## Appendix: Dose sensitivity of lines and spaces in dual-tone development

**Model.** Take an image with two Fourier components, a mean and one harmonic,

$$I(x)=1+V\cos\theta,\qquad \theta=2\pi x/P,$$

with pitch $P$ and contrast $0<V<1$; defocus enters through $V$. At dose $D$ the local exposure is $DI(x)$. The resist has two sharp, fixed thresholds $E_-<E_+$: the positive-tone developer removes it where $DI>E_+$, the negative-tone developer where $DI<E_-$. Each period then contains a bright space of width $S_b$, a dark space of width $S_d$ and two mirror-image lines of width $L$.

**Closed form.** The edges $x_\pm$ in $0<x<P/2$ satisfy $DI(x_\pm)=E_\pm$, so

$$\theta_\pm=\arccos\frac{E_\pm/D-1}{V},$$

$$S_b=\frac{P}{\pi}\theta_+,\qquad S_d=\frac{P}{\pi}(\pi-\theta_-),\qquad L=\frac{P}{2\pi}(\theta_--\theta_+).$$

At the working dose $D_0$ all widths equal $P/4$. This requires $\theta_+=\pi/4$ and $\theta_-=3\pi/4$, hence thresholds matched to the contrast, $E_\pm=D_0(1\pm V/\sqrt2)$. Both spaces stay open for

$$\frac{1+V/\sqrt2}{1+V}<\frac{D}{D_0}<\frac{1-V/\sqrt2}{1-V}.$$

Let a dot denote differentiation with respect to $u=\ln(D/D_0)$ at fixed thresholds and contrast. The edge condition gives

$$\dot\theta=\frac{1+V\cos\theta}{V\sin\theta},\qquad \ddot\theta=-\dot\theta\,(1+\dot\theta\cot\theta).$$

At the working point $\dot\theta_\pm=\sqrt2/V\pm1$, and therefore

$$\boxed{\dot L=-\frac{P}{\pi},\qquad \dot S_b=\frac{P}{\pi}\left(\frac{\sqrt2}{V}+1\right),\qquad \dot S_d=-\frac{P}{\pi}\left(\frac{\sqrt2}{V}-1\right)}$$

These obey $2\dot L+\dot S_b+\dot S_d=0$, as the fixed pitch demands. The terms in $1/V$ displace each line toward the dark space at the rate $P/(\sqrt2\,\pi V)$, splitting the spaces into two populations. Contrast enters the line width at second order:

$$L=\frac P4-\frac P\pi u+\frac P\pi\left(1+\frac1{V^2}\right)u^2+O(u^3).$$

**Numbers.** For a defocused image with $V$ = 0.3 and $P$ = 90 nm, the nominal width is 22.5 nm. The thresholds are 1.212 $D_0$ and 0.788 $D_0$, and the spaces stay open for $D/D_0$ between 0.932 and 1.126. Per unit of $u$, the sensitivities are $\dot L$ = -28.6 nm, $\dot S_b$ = 163.7 nm and $\dot S_d$ = -106.4 nm. The table gives the closed-form widths, with the values to first order in $u$ in parentheses.

How do lines and spaces respond to a dose error across the whole range in which both spaces stay open? The plot shows the closed-form widths for $V$ = 0.3 and $P$ = 90 nm at fixed thresholds: all three equal $P/4$ at $D_0$, and the spaces then change steeply in opposite directions, the bright one closing at $D/D_0$ = 0.932 and the dark one at 1.126. The line width varies much less, but it is visibly curved, passing through a minimum above $D_0$ and growing toward both ends of the range.

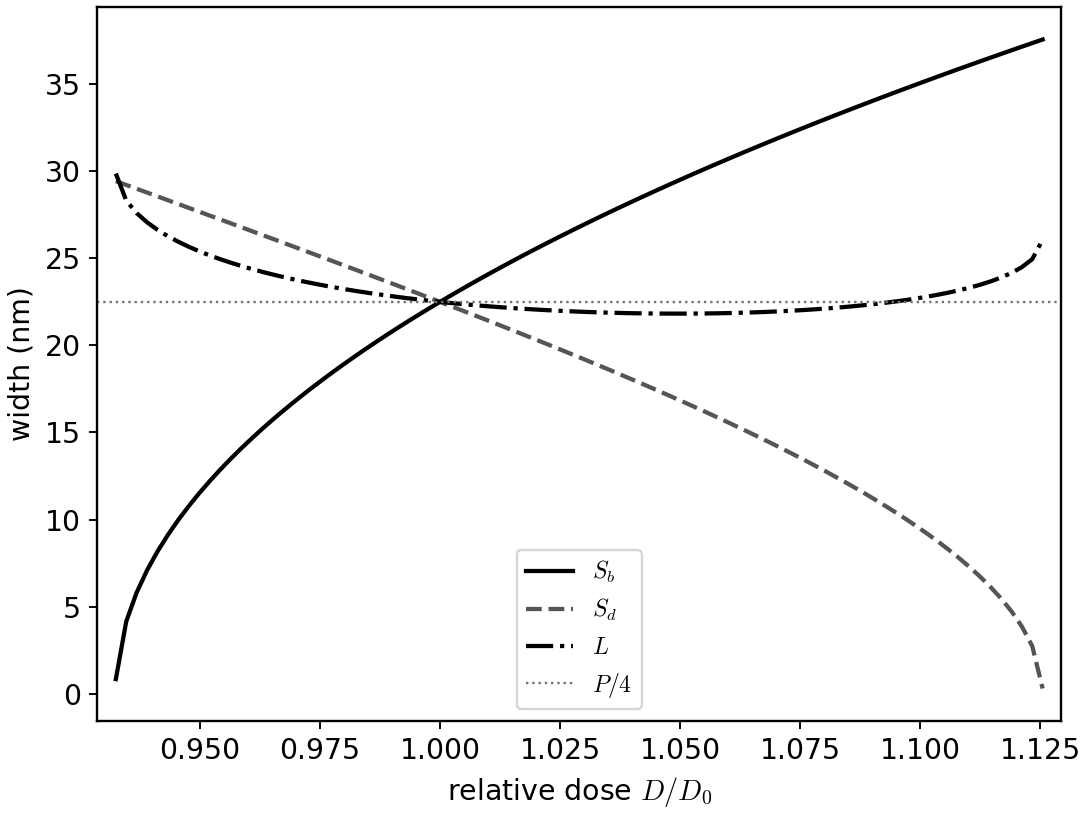

| $D/D_0$ | $L$ (nm) | $S_b$ (nm) | $S_d$ (nm) |
|---|---|---|---|
| 0.95 | 25.39 (23.97) | 11.55 (14.10) | 27.66 (27.96) |
| 0.99 | 22.82 (22.79) | 20.79 (20.85) | 23.56 (23.57) |
| 1.01 | 22.25 (22.21) | 24.08 (24.13) | 21.43 (21.44) |
| 1.05 | 21.82 (21.10) | 29.51 (30.49) | 16.84 (17.31) |

**General statement.** Let $I=1+Vf(x)$ be positive, with $f$ smooth, even, $P$-periodic and $f'<0$ on $0<x<P/2$. Write $f_\pm=f(x_\pm)$ and $\sigma_\pm=|f'(x_\pm)|$. Differentiating $DI(x_\pm)=E_\pm$ shows that each edge moves at the inverse of the image log-slope,

$$\dot x_\pm=\frac{I}{|I'|}\bigg|_{x_\pm}=\frac{1+Vf_\pm}{V\sigma_\pm}.$$

Thus $\dot S_b=2\dot x_+$, $\dot S_d=-2\dot x_-$ and

$$\dot L=\frac1V\left(\frac1{\sigma_-}-\frac1{\sigma_+}\right)+\frac{f_-}{\sigma_-}-\frac{f_+}{\sigma_+}.$$

With thresholds matched at each contrast to keep the edges in place, $\dot L$ is independent of $V$ if and only if $\sigma_+=\sigma_-$. The quarter-pitch sinusoid has $\sigma_\pm=\sqrt2\,\pi/P$ and $f_\pm=\pm1/\sqrt2$, which reproduces the boxed result.

Adding a second harmonic, $f=\cos\theta+b\cos2\theta$ with $0<b<1/4$, leaves $f_\pm$ unchanged at the quarter-pitch edges but makes $\sigma_\pm=(2\pi/P)(1/\sqrt2\pm2b)$ unequal. For an assumed $b$ = 0.1 and the same $V$ and $P$, the surviving $1/V$ term reverses the sign of the line sensitivity, giving $\dot L$ = 10.4 nm.